# Charge and quasi-Fermi level along a MOSFET channel at any inversion level

## Statement

**Conventions.** An n-channel transistor has its source at $y=0$ and its drain at $y=L$; the gate width is $W$. The surface potential $\psi_s$ and the channel voltage $V$ (the electron quasi-Fermi potential) are measured from the neutral p-type body. $V$ runs from $V_S$ to $V_D=V_S+V_{DS}$ with $V_{DS}>0$. The drain current $I$ is positive when it enters at the drain. The thermal voltage is $\phi_t=k_BT/e$, with $e>0$. The inversion charge per area, $Q_i<0$, and the current are scaled as

$$q=\frac{-Q_i}{2nC_{ox}\phi_t},\qquad I_{spec}=2n\mu C_{ox}\phi_t^2\,\frac{W}{L},$$

where $C_{ox}$ is the gate capacitance per area, $\mu$ the mobility and $n$ the slope factor defined below.

**Premises.** The current is steady, is carried by electrons and flows along $y$, without generation or recombination. The device is uniform along $y$, and $\mu$ and $n$ are constants. The inversion charge is linear in the surface potential,

$$-Q_i=nC_{ox}(\psi_P-\psi_s),$$

with $\psi_P$ fixed by the gate voltage. The electrons are non-degenerate, with $-Q_i\propto e^{(\psi_s-V)/\phi_t}$ and a constant prefactor, and they obey the Einstein relation.

**General result.** Define $i=q^2+q$, and write $i_f$ and $i_r$ for its values at source and drain. Then

$$i(y)=i_f\left(1-\frac yL\right)+i_r\frac yL,\qquad q(y)=\sqrt{\tfrac14+i(y)}-\tfrac12,$$

$$V(y)=V_P-\phi_t\,[2q(y)+\ln q(y)],\qquad \psi_s(y)=\psi_P-2\phi_t\,q(y),\qquad I=I_{spec}(i_f-i_r).$$

Here $V_P$ is the channel voltage at which $2q+\ln q=0$.

**Weak inversion.** For $q(0)\to0$ at fixed $V_{DS}$,

$$V(y)\to V_S-\phi_t\ln\left[1-\frac yL\left(1-e^{-V_{DS}/\phi_t}\right)\right],$$

while the total rise of $\psi_s$ along the channel stays below $2\phi_t i_f$.

**Smallest model.** One site between source and drain, joined to them by two links, already gives the general result. If the site lies at $y=aL$, its charge and quasi-Fermi level equal those of the continuous channel at that point, for every $0<a<1$.

## The one-site model

### Setting it up

Keep three points of the channel: the source end with charge $q_s$, one site with charge $q_1$, and the drain end with charge $q_d$. The left link has length $aL$ and the right link has length $(1-a)L$.

In a link of length $\ell$ with end values $l$ (left) and $r$ (right), drift is driven by the difference in surface potential and uses the arithmetic mean of the two charges. Diffusion is driven by the difference in charge:

$$I=\frac{\mu W}{\ell}\left[-\frac{Q_l+Q_r}{2}(\psi_r-\psi_l)+\phi_t(Q_r-Q_l)\right].$$

Insert $Q=-2nC_{ox}\phi_t q$ and $\psi=\psi_P-2\phi_t q$. The drift term in the bracket becomes $2nC_{ox}\phi_t^2(q_l+q_r)(q_l-q_r)$, and the diffusion term becomes $2nC_{ox}\phi_t^2(q_l-q_r)$. Their sum gives

$$I=I_{spec}\frac L\ell\,(q_l-q_r)(q_l+q_r+1)=I_{spec}\frac L\ell\,(i_l-i_r).$$

Here $i_l$ and $i_r$ are the values of $q^2+q$ at the two ends of the link. The link is therefore a linear conductor for the variable $i$, although it is nonlinear in $q$.

### Solving it

In the steady state the two links carry the same current. With $i_f$ and $i_r$ again denoting the source and drain values,

$$\frac{i_f-i_1}{a}=\frac{i_1-i_r}{1-a}\quad\Longrightarrow\quad i_1=(1-a)i_f+a\,i_r.$$

The equation $q_1^2+q_1=i_1$ has one positive root,

$$q_1=\sqrt{\tfrac14+(1-a)i_f+a\,i_r}-\tfrac12,$$

and the site's quasi-Fermi level is $V_1=V_P-\phi_t(2q_1+\ln q_1)$. The current is $I_{spec}(i_f-i_1)/a=I_{spec}(i_f-i_r)$, which does not depend on $a$.

### Closing the boundary values

The source charge follows from the given $i_f$ as $q_s=\sqrt{1/4+i_f}-1/2$. The drain charge follows from the voltage difference:

$$2q_d+\ln q_d=2q_s+\ln q_s-\frac{V_{DS}}{\phi_t}.$$

Exponentiation gives $2q_de^{2q_d}=2q_s e^{2q_s-V_{DS}/\phi_t}$, so with the principal Lambert function $W_0$

$$q_d=\tfrac12 W_0\!\left(2q_s\,e^{2q_s-V_{DS}/\phi_t}\right).$$

## Numbers for a silicon nMOSFET

Take $T$ = 300 K, $i_f$ = 0.01 and $V_{DS}$ = 0.2 V. The thermal voltage is 25.9 mV. The closed forms give

- $q_s$ = 0.00990 and $q_d$ = 4.41 × 10⁻⁶;
- $i_r$ = 4.41 × 10⁻⁶;
- $V_P-V_S$ = −119 mV.

A site at mid-channel, $a=1/2$, has $i_1$ = 0.00500 and $q_1$ = 0.00498. Its quasi-Fermi potential lies 18.0 mV above that of the source. The table lists this site together with sites at the two quarter points. The last column is the weak-inversion formula.

| $y/L$ | $q$ | $\psi_s-\psi_s(0)$ (mV) | $V-V_S$ (mV) | weak-inversion $V-V_S$ (mV) |
|---|---|---|---|---|
| 0 | 0.00990 | 0 | 0 | 0 |
| 1/4 | 0.00745 | 0.127 | 7.50 | 7.43 |
| 1/2 | 0.00498 | 0.255 | 18.0 | 17.9 |
| 3/4 | 0.00250 | 0.383 | 36.0 | 35.8 |
| 1 | 4.41 × 10⁻⁶ | 0.512 | 200 | 200 |

The last quarter of the channel takes 164 mV of the quasi-Fermi drop, more than half of $V_{DS}$. The surface potential rises by 0.512 mV over the whole length.

**Absolute charge and current.** The slope factor follows from the depletion charge. In the depletion approximation, with uniform acceptor density $N_A$ and permittivity $\varepsilon_s$, the depletion charge per area is $-\sqrt{2e\varepsilon_sN_A\psi_s}$. With $V_G$ the gate voltage measured from the body and $V_{FB}$ the flat-band voltage, Gauss's law at the gate gives

$$-Q_i=C_{ox}(V_G-V_{FB}-\psi_s)-\sqrt{2e\varepsilon_sN_A\psi_s}.$$

The tangent at the zero $\psi_s=\psi_P$ has the slope $-nC_{ox}$, with

$$n=1+\frac{1}{C_{ox}}\sqrt{\frac{e\varepsilon_sN_A}{2\psi_P}}.$$

For silicon the compiled static dielectric constant is 11.7 (300 K, Ioffe Institute). The model device has an assumed acceptor density of 10¹⁷ cm⁻³, an assumed $\psi_P$ of 0.8 V, and a gate insulator with assumed relative permittivity 4 and assumed thickness 4 nm. These values give $n$ = 1.12. The electron density per area at the source is 3.15 × 10⁹ cm⁻². With an assumed mobility of 400 cm²/(V s) and $W=L$, the current of the model device is 5.28 nA.

## Proof of the general result

**Local relation between $q$ and $V$.** The Boltzmann premise gives $V=\psi_s-\phi_t\ln q+\text{const}$. The linear charge relation gives $\psi_s=\psi_P-2\phi_tq$. Together they yield $V=\text{const}'-\phi_t(2q+\ln q)$, and the constant is $V_P$ by its definition. Since $2q+\ln q$ increases strictly from $-\infty$ to $\infty$ for $q>0$, each $V$ belongs to one $q$.

**Current.** The sum of drift and diffusion is

$$I=\mu W\left[-Q_i\frac{d\psi_s}{dy}+\phi_t\frac{dQ_i}{dy}\right].$$

The differential of the Boltzmann relation is $dV=d\psi_s-\phi_t\,dQ_i/Q_i$, so the same current is $I=\mu W(-Q_i)\,dV/dy$. Insert $dV=-\phi_t(2+1/q)\,dq$:

$$I=-2n\mu C_{ox}\phi_t^2W\,(2q+1)\frac{dq}{dy}=-I_{spec}L\,\frac{di}{dy}.$$

**Continuity.** $I$ does not depend on $y$, so $i$ is linear in $y$. Its end values fix the line, which gives both $i(y)$ and $I=I_{spec}(i_f-i_r)$. On $0\le y\le L$ the line runs between two positive numbers, so $i>0$ and the positive root for $q$ exists. This proves the general result.

## Comparison of the model with the general statement

**Why one site suffices.** Integrating $I\,dy=-I_{spec}L\,di$ over a link of length $\ell$ gives $I\ell=I_{spec}L(i_l-i_r)$, which is the link law of the model. The arithmetic mean causes no discretisation error, because $\psi_s$ is linear in $q$ and

$$\int_{q_r}^{q_l}2q\,dq=(q_l+q_r)(q_l-q_r).$$

The site at $aL$ thus has the charge of the continuous channel at $y=aL$, and the local relation gives it the same $V$.

**More sites.** For equally spaced sites continuity reads $i_{j-1}-2i_j+i_{j+1}=0$. Its solution is again the straight line between $i_f$ and $i_r$. Three sites, for instance, carry $(3i_f+i_r)/4$, $(i_f+i_r)/2$ and $(i_f+3i_r)/4$.

**A link law that fails.** Suppose the arithmetic mean charge were multiplied by the quasi-Fermi drop instead of the surface-potential drop, with no separate diffusion term. A single link from source to drain would then carry

$$I'=I_{spec}\,\frac{q_s+q_d}{2}\,\frac{V_{DS}}{\phi_t}.$$

In the example this is 3.83 times the current $I_{spec}(i_f-i_r)$. The charge that correctly multiplies $V_{DS}$ is the average over $V$,

$$q_{eff}=\frac{\phi_t}{V_{DS}}(i_f-i_r),$$

which equals 0.00129 here, whereas the arithmetic mean of the end charges is 0.00495.

**Position as a function of voltage.** Solving the line for $y$ gives

$$\frac{y}{L}=\frac{i_f-i(V)}{i_f-i_r},\qquad q(V)=\tfrac12W_0\!\left(2q_s\,e^{2q_s-(V-V_S)/\phi_t}\right).$$

In the example, half of $V_{DS}$ has been dropped at $y/L$ = 0.979.

## Weak inversion and the flat surface potential

**Limit.** Write $\xi=y/L$, $d=1-e^{-V_{DS}/\phi_t}$ and $r_0=1-\xi d$. The boundary relation gives

$$\frac{q_d}{q_s}=(1-d)\,e^{2(q_s-q_d)}=(1-d)(1+2q_sd)+O(q_s^2).$$

Inserting this in the line for $i$ yields

$$\frac{i}{q_s}=r_0+q_s(1-\xi d^2)+O(q_s^2),\qquad \frac q{q_s}=r_0+q_s(1-\xi d^2-r_0^2)+O(q_s^2).$$

Now use $V-V_S=\phi_t[2(q_s-q)-\ln(q/q_s)]$. The terms linear in $q_s$ combine through $1-r_0=\xi d$, with the result

$$V-V_S=-\phi_t\ln(1-\xi d)+\phi_tq_s\,\frac{\xi(1-\xi)d^2}{1-\xi d}+O(q_s^2).$$

For $q_s\to0$ the first term remains, which is the weak-inversion formula. The first correction is positive inside the channel and vanishes at both ends. At mid-channel in the example it is 0.128 mV, while the full difference between the general result and the limit is 0.128 mV.

**Surface potential.** From $\psi_s=\psi_P-2\phi_tq$,

$$\psi_s(L)-\psi_s(0)=2\phi_t(q_s-q_d)<2\phi_tq_s<2\phi_ti_f,$$

because $q_d>0$ and $i_f=q_s+q_s^2$. For the given $i_f$ the bound is 0.517 mV.

**Share of drift.** The local relations give

$$\frac{d\psi_s}{dV}=\frac{2q}{1+2q}.$$

Since the total current is $\mu W(-Q_i)\,dV/dy$ and its drift part is $\mu W(-Q_i)\,d\psi_s/dy$, this ratio is also the drift share of the current. At the source it is 1.94 percent in the example, and it falls toward the drain because $q$ falls. A constant current requires $dV/dy\propto1/q$, so the slope of the quasi-Fermi level grows toward the drain as $q$ falls.

**The same formulas at a higher level.** Set $i_f$ = 100 and keep $T$ and $V_{DS}$. Then $q_s$ = 9.51, $q_d$ = 5.88, and the surface potential rises by 188 mV out of $V_{DS}$ = 200 mV. Here most of the quasi-Fermi drop appears as a drop in surface potential, and drift carries most of the current at every point of the channel.

The channel voltage $V-V_S$ is varied from its source value to its drain value, and the position $y/L$ at which it is reached is plotted for four values of $i_f$, with $T$ = 300 K and $V_{DS}$ = 0.2 V held fixed. At $i_f$ = 0.01 half of $V_{DS}$ is reached only at $y/L$ = 0.979, so the other half drops in a short stretch before the drain. As $i_f$ increases, this point moves toward the source, and at $i_f$ = 100 it lies at $y/L$ = 0.559.

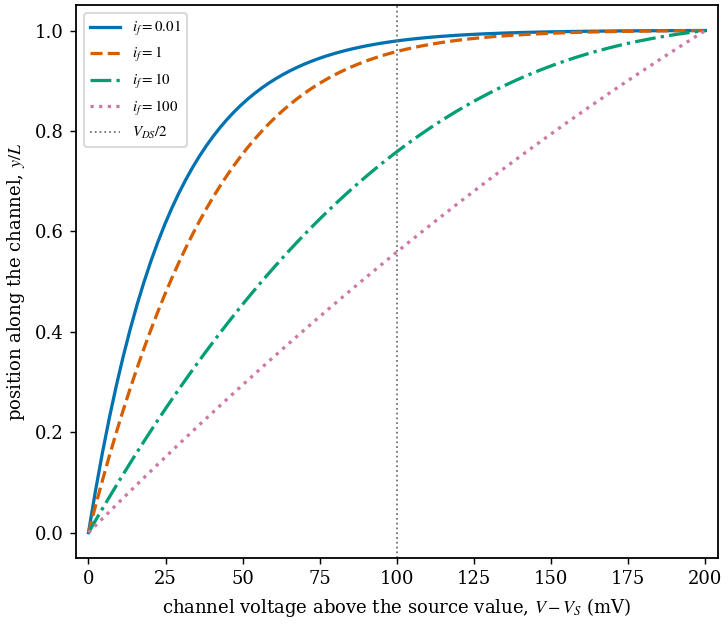

